REWETTING OF A DRIED WICK UNDER UNIFORM HEAT FLUX

Conventions and premises

A flat horizontal wick has thickness w, porosity ε, permeability K. Liquid enters at x = 0 and moves towards +x. All flows are per unit width of wick. The liquid has density ρ, viscosity μ, surface tension σ and latent heat h_fg, all constant.

– The wick is saturated for 0 < x < l(t) and holds no liquid beyond the front l(t). At t = 0 it is dry: l = 0.
– The heat flux q is uniform and constant. Over the wetted part all of it evaporates liquid, which enters at saturation temperature. Heat received by or stored in the dry part does not reach the liquid.
– The flow is one-dimensional and obeys Darcy's law. Inertia and gravity are left out.
– The vapour pressure p_v is uniform. The feed is at p_v. The liquid just behind the moving front is at p_v − 2σ/r_eff, where r_eff is the effective pore radius and includes the contact angle.

Shorthand: g = q/(ρ h_fg), the liquid volume evaporated per unit area and time. It has the dimension of a velocity.

PROBLEM 1. Flow along the wick

The front is at l and moves at speed dl/dt. Find the volume flow Q(x) per unit width.

Solution. A slice dx of the saturated part stores no further liquid, so the flow falls by what evaporates:

dQ/dx = −g.

At the front the arriving liquid fills empty pores. In a time dt it fills the volume ε w dl, so

Q(l) = ε w dl/dt.

Integrating from x to l:

Q(x) = ε w dl/dt + g (l − x).

The first term advances the front. The second replaces what evaporates between x and l. At the feed, Q(0) = ε w dl/dt + g l.

PROBLEM 2. Pressure needed to drive it

Find the pressure drop from the feed to the front, and show that for an advancing front the liquid pressure is lowest at the front.

Solution. The Darcy velocity is Q/w, so

dp/dx = −μ Q(x)/(K w).

Integrating from 0 to l:

p(0) − p(l) = [μ/(K w)] (ε w l dl/dt + g l²/2).

The factor 1/2 arises because the flow that feeds evaporation falls linearly to zero at the front. The flow that fills pores travels the whole length and has no such factor.

For dl/dt > 0, Q(x) is positive all the way to l. Hence dp/dx < 0 and the lowest pressure lies at the front. The menisci behind the front carry a smaller pressure difference than 2σ/r_eff, so the saturated part stays saturated.

PROBLEM 3. Law of the front

Set the pressure drop equal to the capillary pressure and solve for l(t).

Solution. The balance is

[μ/(K w)] (ε w l dl/dt + g l²/2) = 2σ/r_eff.

Put y = l², so that l dl/dt = (1/2) dy/dt. Multiply both sides by K/(ε μ) and double them:

dy/dt + [g/(ε w)] y = 4σK/(ε μ r_eff).

This is linear with constant coefficients. Its time constant is

τ = ε w/g = ε ρ w h_fg/q,

and its stationary value is

l_m² = 4σKw/(r_eff μ g) = 4σ ρ K w h_fg/(r_eff μ q).

With y(0) = 0:

l² = l_m² [1 − exp(−t/τ)].

Meaning of τ: ε w is the liquid volume held per unit area of saturated wick and g is the rate at which heat removes it. Thus τ is the time in which the flux would boil a full wick dry if no liquid were supplied.

Meaning of l_m: with dl/dt = 0 the balance reads (1/2) μ g l²/(K w) = 2σ/r_eff, which gives l = l_m. This is the wetted length whose evaporation uses up the whole capillary pressure.

At t = τ the front stands at 0.795 l_m.

PROBLEM 4. Early motion, and whether the wick rewets

(a) Find l for t → 0.
(b) A length L, starting at the feed, is heated. When is it fully wet?
(c) What share of the capillary pressure is needed once it is wet and steady?

Solution. (a) To first order, 1 − exp(−t/τ) = t/τ, so

l² → (l_m²/τ) t = 4σK t/(ε μ r_eff).

Neither q nor w remains. At first the front advances as in an unheated wick, since the evaporating length is still short.

(b) Set l = L and solve for t:

t_w = −τ ln(1 − L²/l_m²), for L < l_m.

For every finite t the exponential is positive, so l < l_m. If L ≥ l_m, the front therefore never reaches the end. At L = l_m it approaches the end without arriving. For L > l_m a length L − l_m stays dry.

(c) With the end reached, dl/dt = 0 and the drop is (1/2) μ g L²/(K w). Divided by 2σ/r_eff this is

μ g L² r_eff/(4σKw) = L²/l_m².

The same ratio thus sets both the rewetting time and the steady pressure margin.

PROBLEM 5. Intake at the feed

How is the liquid drawn in at x = 0 divided between filling and evaporation while the front advances?

Solution. The equation for y gives

dl/dt = (l_m² − l²)/(2τ l).

Since ε w/τ = g, the filling flow is

ε w dl/dt = (g/2) (l_m² − l²)/l.

Adding the evaporated flow g l:

Q(0) = (g/2) (l_m² + l²)/l.

The share that fills pores is

(l_m² − l²)/(l_m² + l²).

It starts at 1 and tends to 0 as l → l_m.

Differentiating the intake with respect to l gives (g/2)(1 − l_m²/l²), which is negative for l < l_m. The intake therefore falls throughout the advance, towards g l_m. A feed sized for the steady flow g L alone would be too small for rewetting at the rate found here, because Q(0) exceeds g l by the filling flow.

As l → 0 the model's intake grows without bound: the full capillary pressure then acts across a vanishing length of wick.

PROBLEM 6. Liquid spent on rewetting

Find the mass of liquid per unit width drawn in by the time the front reaches L < l_m.

Solution. Put s = l/l_m. The pores up to L hold

M_fill = ε ρ w L.

The evaporated mass is the time integral of ρ g l. From Problem 5,

dt = 2τ s ds/(1 − s²),

so, with g τ = ε w,

M_evap = 2 ε ρ w l_m ∫ s²/(1 − s²) ds, taken from 0 to S = L/l_m.

Since s²/(1 − s²) = 1/(1 − s²) − 1, the integral is artanh S − S. Hence

M_evap = 2 ε ρ w l_m (artanh S − S),
M_fill + M_evap = ε ρ w l_m (2 artanh S − S).

As S → 1 the evaporated mass diverges, while the mass in the pores tends to ε ρ w l_m. Near the limit, almost all the liquid drawn in goes to keeping the wetted part wet.

PROBLEM 7. Fixed length, variable flux; restart from a partly wet wick

(a) For a given L, write the rewetting time as a function of q.
(b) The front starts at l_0 < l_m instead of at 0. Find the new law and the time to reach L, where l_0 < L < l_m.

Solution. (a) Let q_c be the flux at which l_m = L:

q_c = 4σ ρ K w h_fg/(r_eff μ L²).

As l_m² is proportional to 1/q, L²/l_m² = q/q_c = u. Also τ = t_0/u, where

t_0 = ε ρ w h_fg/q_c = ε μ r_eff L²/(4σK).

This t_0 is the filling time without heating, in agreement with Problem 4(a). Thus

t_w = t_0 · [−ln(1 − u)]/u, for 0 < u < 1.

The factor multiplying t_0 has the series 1 + u/2 + u²/3 + …, whose terms are positive, so heating lengthens the rewetting time:

u = q/q_c      t_w/t_0
0.25           1.15
0.50           1.39
0.75           1.85
0.90           2.56

At fixed K, ε and r_eff the time t_0 does not depend on w, while q_c is proportional to w. A thicker wick has a smaller u and, at the same q, rewets sooner.

(b) The equation for y is unchanged. With y(0) = l_0²:

l² = l_m² − (l_m² − l_0²) exp(−t/τ).

Setting l = L:

t = τ ln[(l_m² − l_0²)/(l_m² − L²)].

For l_0 = 0 this returns t_w of Problem 4.

PROBLEM 8. Liquid metal in a screen wick

A model of liquid sodium in a steel screen wick has w = 1 mm and q = 50 W/cm². Its other parameters are assumed round values, so the results belong to the model:

σ = 0.12 N/m (assumed)
ρ = 750 kg/m³ (assumed)
μ = 2 × 10⁻⁴ Pa s (assumed)
h_fg = 4 × 10⁶ J/kg (assumed)
ε = 0.6 (assumed)
K = 10⁻¹⁰ m² (assumed)
r_eff = 0.1 mm (assumed)

(a) Find τ and l_m.
(b) A dry wick is heated over L = 10 cm. Does it rewet, when, and with how much liquid?
(c) The heated length is 15 cm instead. What remains dry, and which flux or thickness would permit rewetting?
(d) In case (c) the front has settled at l_m. The flux is then cut to 25 W/cm² over the whole heated length. When is the wick wet to its end?

Solution. (a) The evaporation velocity is g = q/(ρ h_fg) = 0.167 mm/s. Then

τ = ε w/g = 3.60 s,
l_m = [4σ ρ K w h_fg/(r_eff μ q)]^(1/2) = 12 cm.

The capillary pressure behind these values is 2σ/r_eff = 2400 Pa.

(b) L < l_m, so the wick rewets. The ratio is L²/l_m² = 0.694, and

t_w = −τ ln(1 − L²/l_m²) = 4.27 s.

Without heating the same length would fill in t_0 = 2.50 s. Once wet and steady, the wick uses 69.4 % of its capillary pressure.

Per centimetre of width, the pores take up 0.450 g and 0.395 g evaporates during the advance. The feed must supply the sum, 0.845 g.

(c) Now L > l_m. The front approaches l_m and the last 3 cm stay dry, however long one waits. Rewetting requires l_m > L. At the given thickness this means a flux below

q_c = 32 W/cm².

At the given flux, with K, ε and r_eff unchanged, it means a thickness above

w L²/l_m² = 1.56 mm.

(d) The reduced flux lies below q_c. The new constants are

τ' = 7.20 s and l_m' = 17.0 cm.

The front starts from the old limit, l_0 = l_m. By Problem 7(b),

t = τ' ln[(l_m'² − l_m²)/(l_m'² − L²)] = 5.95 s.

The cut in flux moves the limit beyond the heated end, and the front then covers the dry remainder in this finite time.

At 50 W/cm² the front passes 10 cm but levels off short of 15 cm, while at 25 W/cm² it passes both; at first both fronts stay close to the unheated one. The curves show l(t) for a wick that is dry at t = 0, not for the restart in (d), with w = 1 mm and the assumed parameters of this problem held fixed.

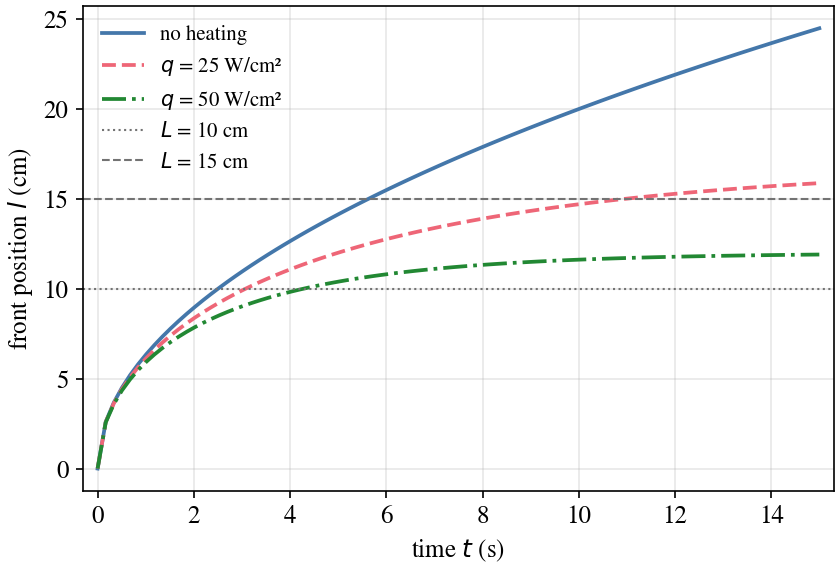

